# Effective fluorine-to-carbon ratio with additives and loading: CHF₃ over SiO₂

## Statement

Let a plasma be fed with a fluorocarbon or hydrofluorocarbon whose molecule holds $y$ carbon, $x$ fluorine and $g$ hydrogen atoms. Per feed molecule, let

- $s$ silicon atoms be etched and leave as SiF₄,
- $h$ hydrogen atoms bind fluorine and leave as HF,
- $o$ carbon atoms be removed as CO or CO₂.

The effective fluorine-to-carbon ratio of what remains is

$$
\rho=\frac{x-4s-h}{y-o},\qquad o<y,\qquad 4s+h\le x .
$$

Let $r$ be the boundary value of $\rho$ at a given bias: net etching for $\rho>r$, net polymer growth for $\rho<r$. At fixed $s$ and $o$, polymerisation sets in when the hydrogen count reaches

$$
h^*=x-4s-r\,(y-o).
$$

The count $h$ includes the hydrogen of the feed itself. With $h=g+h_a$, where $h_a$ is the number of added hydrogen atoms per feed molecule, the critical addition is $h_a^*=h^*-g$.

**CHF₃ over SiO₂.** Here $x=3$, $y=1$ and $g=1$. Each etched SiO₂ unit releases two oxygen atoms. Let $\beta$ be the fraction of the removed carbon that leaves as CO₂, the rest leaving as CO. With no other oxygen source,

$$
o=\frac{2s}{1+\beta},\qquad
\rho=\frac{2-h_a-4s}{1-\dfrac{2s}{1+\beta}},\qquad
h_a^*=2-4s-r\left(1-\frac{2s}{1+\beta}\right).
$$

These forms hold for $0\le s<1/2$ and $0\le h_a\le 2-4s$. Since $0\le\beta\le1$, the denominator of $\rho$ is then positive. A negative $h_a^*$ means that the feed lies on the polymerising side without any added hydrogen.

## Conventions

All counts are atoms per feed molecule entering the reactor in steady state. The feed is completely converted. The *residue* is all carbon and fluorine outside SiF₄, HF, CO and CO₂. It comprises radicals, ions, fluorocarbon molecules and deposited film, and contains no hydrogen, oxygen or silicon. The ratio $\rho$ is the number of fluorine atoms in the residue divided by the number of carbon atoms in it.

Both derivations below allow three further sources, so that the general formula is proved along with the special one. Of the $s$ etched silicon atoms, $s_0$ come from elemental silicon and $s_1$ from SiO₂, so $s=s_0+s_1$. Added H₂ supplies $h_a$ hydrogen atoms, and added O₂ supplies $w$ oxygen atoms.

## First derivation: inventory of atoms

**Fluorine.** A feed molecule brings $x$ fluorine atoms. Each SiF₄ molecule takes four of them, and each HF molecule takes one. All etched silicon leaves as SiF₄ and all hydrogen as HF, so the residue keeps

$$
f=x-4s-h .
$$

**Carbon.** A feed molecule brings $y$ carbon atoms. CO and CO₂ each take one, so the residue keeps

$$
c=y-o .
$$

Division gives $\rho=f/c$, which is the stated ratio.

**Oxygen.** Let $n_1$ carbon atoms leave as CO and $n_2$ as CO₂. Then $n_1+n_2=o$ and $n_2=\beta o$. If all oxygen leaves in these two gases,

$$
n_1+2n_2=(1+\beta)\,o=2s_1+w .
$$

For SiO₂ without added O₂, $s_1=s$ and $w=0$, hence $o=2s/(1+\beta)$. Inserting this with $x=3$, $y=1$ and $h=1+h_a$ gives the CHF₃ form of $\rho$.

**Onset.** At fixed $s$ and $o$,

$$
\frac{\partial\rho}{\partial h}=-\frac{1}{y-o}<0 .
$$

Thus $\rho$ falls steadily as hydrogen is added and meets the value $r$ at no more than one $h$. Setting $\rho=r$ and multiplying by $y-o$ gives

$$
x-4s-h^*=r(y-o),
$$

which is the stated $h^*$. For $h>h^*$ the ratio lies below $r$, on the side of polymer growth.

## Second derivation: balance of oxidation numbers

This route follows the electrons and does not count the fluorine bound in HF or SiF₄. Assign fluorine the oxidation number $-1$ in its compounds, hydrogen $+1$ in CHF₃ and HF, oxygen $-2$ in SiO₂, CO and CO₂, and silicon $+4$ in SiO₂ and SiF₄. The elements Si, H₂ and O₂ have oxidation number zero. Bonds between carbon atoms contribute nothing.

**Meaning of the ratio.** The residue is neutral in total and consists of carbon and fluorine. Any free fluorine in it is reckoned formally as $-1$ per atom, with the compensating $+1$ assigned to the residual carbon. The oxidation numbers of the carbon atoms in the residue then add up to its number of fluorine atoms. Their mean is the fluorine-to-carbon ratio $\rho$, and their sum is $\rho\,(y-o)$.

**Carbon before and after.** In the neutral feed molecule the oxidation numbers of carbon add up to $x-g$. Carbon has $+2$ in CO and $+4$ in CO₂. After reaction the sum over all carbon is

$$
2n_1+4n_2+\rho\,(y-o).
$$

**Electron balance.** Atoms are conserved and the total charge is zero before and after, so the changes in oxidation number add up to zero. Fluorine keeps $-1$. Silicon from SiO₂ keeps $+4$, and its oxygen keeps $-2$. The remaining changes are $+4s_0$ for elemental silicon, $+h_a$ for added hydrogen, $-2w$ for added oxygen, and the change of carbon. Hence

$$
\bigl[2n_1+4n_2+\rho(y-o)-(x-g)\bigr]+4s_0+h_a-2w=0 .
$$

The oxygen balance $n_1+2n_2=2s_1+w$ turns $2n_1+4n_2$ into $4s_1+2w$. The terms in $w$ cancel, leaving

$$
\rho\,(y-o)=x-g-h_a-4s_0-4s_1=x-h-4s .
$$

Division by $y-o$ gives the stated ratio again.

For CHF₃ over SiO₂ the carbon of the feed starts at oxidation number $+2$. The etched oxide contributes $2s$ oxygen atoms, which raise the oxidation numbers held in CO and CO₂ to a total of $4s$. What is left for the residue is $2-4s-h_a$, spread over $1-o$ carbon atoms.

**Onset.** Let $\rho_0$ be the ratio at $h_a=0$. Each added hydrogen atom goes from $0$ to $+1$ and so lowers the sum for the residual carbon by one. That sum must fall from $\rho_0(y-o)$ to $r(y-o)$, which takes

$$
h_a^*=(\rho_0-r)(y-o).
$$

Since $\rho_0(y-o)=x-g-4s$, this equals $x-g-4s-r(y-o)=h^*-g$.

## What each route assumes

**Both routes** assume steady state, complete conversion of the feed, conservation of atoms, SiF₄ as the product of silicon, HF as the product of hydrogen, and a residue of carbon and fluorine alone. Both take $r$ as a given property of the surface at the chosen bias. Both keep $s$ and $o$ fixed while hydrogen is added; if they vary, their values at onset belong in the formula.

**The atom inventory** needs no oxidation numbers and no condition of neutrality. Its general formula needs the number $o$ of carbon atoms removed, but not the fate of all oxygen. The oxygen balance enters when $o$ is expressed through $s$ and $\beta$.

**The oxidation-number balance** needs total neutrality and the stated oxidation numbers. It uses the complete oxygen balance already in the general proof: all oxygen released or added leaves as CO or CO₂. In return, it needs no count of how the bound fluorine is divided between SiF₄ and HF.

## Consequences for loading

Differentiating the CHF₃ form at fixed $h_a$ and $\beta$ gives

$$
\frac{\partial\rho}{\partial s}
=-\frac{4-\dfrac{2(2-h_a)}{1+\beta}}
{\left(1-\dfrac{2s}{1+\beta}\right)^2}\le0 .
$$

If the carbon leaves as CO, then $\beta=0$ and

$$
\rho=2-\frac{h_a}{1-2s},\qquad h_a^*=(2-r)(1-2s).
$$

Without added hydrogen the ratio is then 2 at every load in the stated range: the oxide removes fluorine and carbon in the ratio 2 to 1, which is also the ratio left by CHF₃ after its own hydrogen has formed HF. If some carbon leaves as CO₂, fewer carbon atoms are removed per oxygen atom, and the ratio falls with load.

Over elemental silicon without added oxygen, $o=0$ and $\rho=2-h_a-4s$. The table compares the cases at $h_a=0$ for chosen values of $s$; the middle column uses an assumed CO₂ fraction $\beta=$ 0.25.

| $s$ | SiO₂, $\beta=0$ | SiO₂, assumed $\beta$ | SiO₂, $\beta=1$ | Si |
|---|---|---|---|---|
| 0.1 | 2 | 1.90 | 1.78 | 1.60 |
| 0.2 | 2 | 1.76 | 1.50 | 1.20 |
| 0.3 | 2 | 1.54 | 1.14 | 0.800 |

At equal $s$, the critical addition over SiO₂ exceeds that over silicon by $r\,o$, if the same boundary $r$ applies to both.

## Worked example

Consider a model oxide with an assumed density of 2.2 × 10²² silicon atoms per cm³. An exposed area $A=$ 300 cm² is etched at $v=$ 5 nm/s, while $Q=$ 1.5 × 10¹⁹ CHF₃ molecules enter per second. The volume removed per second is $vA$. With silicon density $n$, the load is

$$
s=\frac{nvA}{Q},
$$

which gives $s=$ 0.220. With the assumed $\beta$ of the table, $o=$ 0.352. Without added hydrogen, the residue holds 1.12 fluorine atoms and 0.648 carbon atoms per feed molecule, so $\rho=$ 1.73.

Take an assumed boundary $r=$ 1.5 at the chosen bias. The oxide is then on the etching side, and the critical addition is

$$
h_a^*=2-4s-r(1-o),
$$

or 0.148 hydrogen atoms per CHF₃ molecule. Each H₂ molecule supplies two atoms, so the corresponding H₂ feed is $h_a^*Q/2=$ 1.11 × 10¹⁸ molecules per second.

Elemental silicon with the same $s$ and no added hydrogen has $\rho=$ 1.12. With the same assumed boundary, it is on the polymerising side. In this model the oxygen released by SiO₂ thus separates the two surfaces.

SiO₂ keeps a higher ratio than elemental silicon at every load $s>0$, as the plot of $\rho$ against $s$ shows for $h_a=0$ and $\beta=0$, 0.25 and 1. The marked lines are the assumed boundary $r=$ 1.5 and the load $s=$ 0.220 of the example. Silicon falls below the boundary at $s=$ 0.125, the oxide with the assumed $\beta=$ 0.25 only at $s=$ 0.312, and between these loads the oxide is etched while silicon is on the polymerising side.

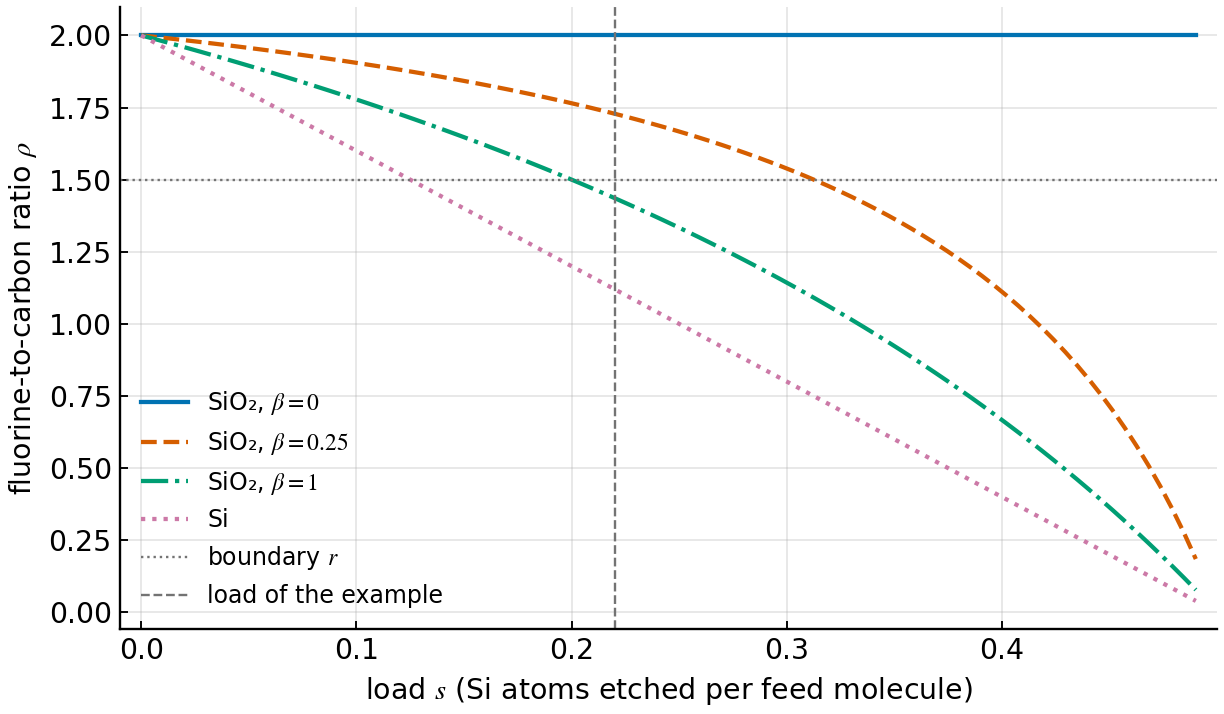

If a second bias setting has an assumed boundary of 1.2, at unchanged $s$ and $o$, the critical addition becomes 0.342 hydrogen atoms per CHF₃ molecule. The lower boundary permits more hydrogen before polymerisation, as follows from $\partial h_a^*/\partial r=-(1-o)<0$.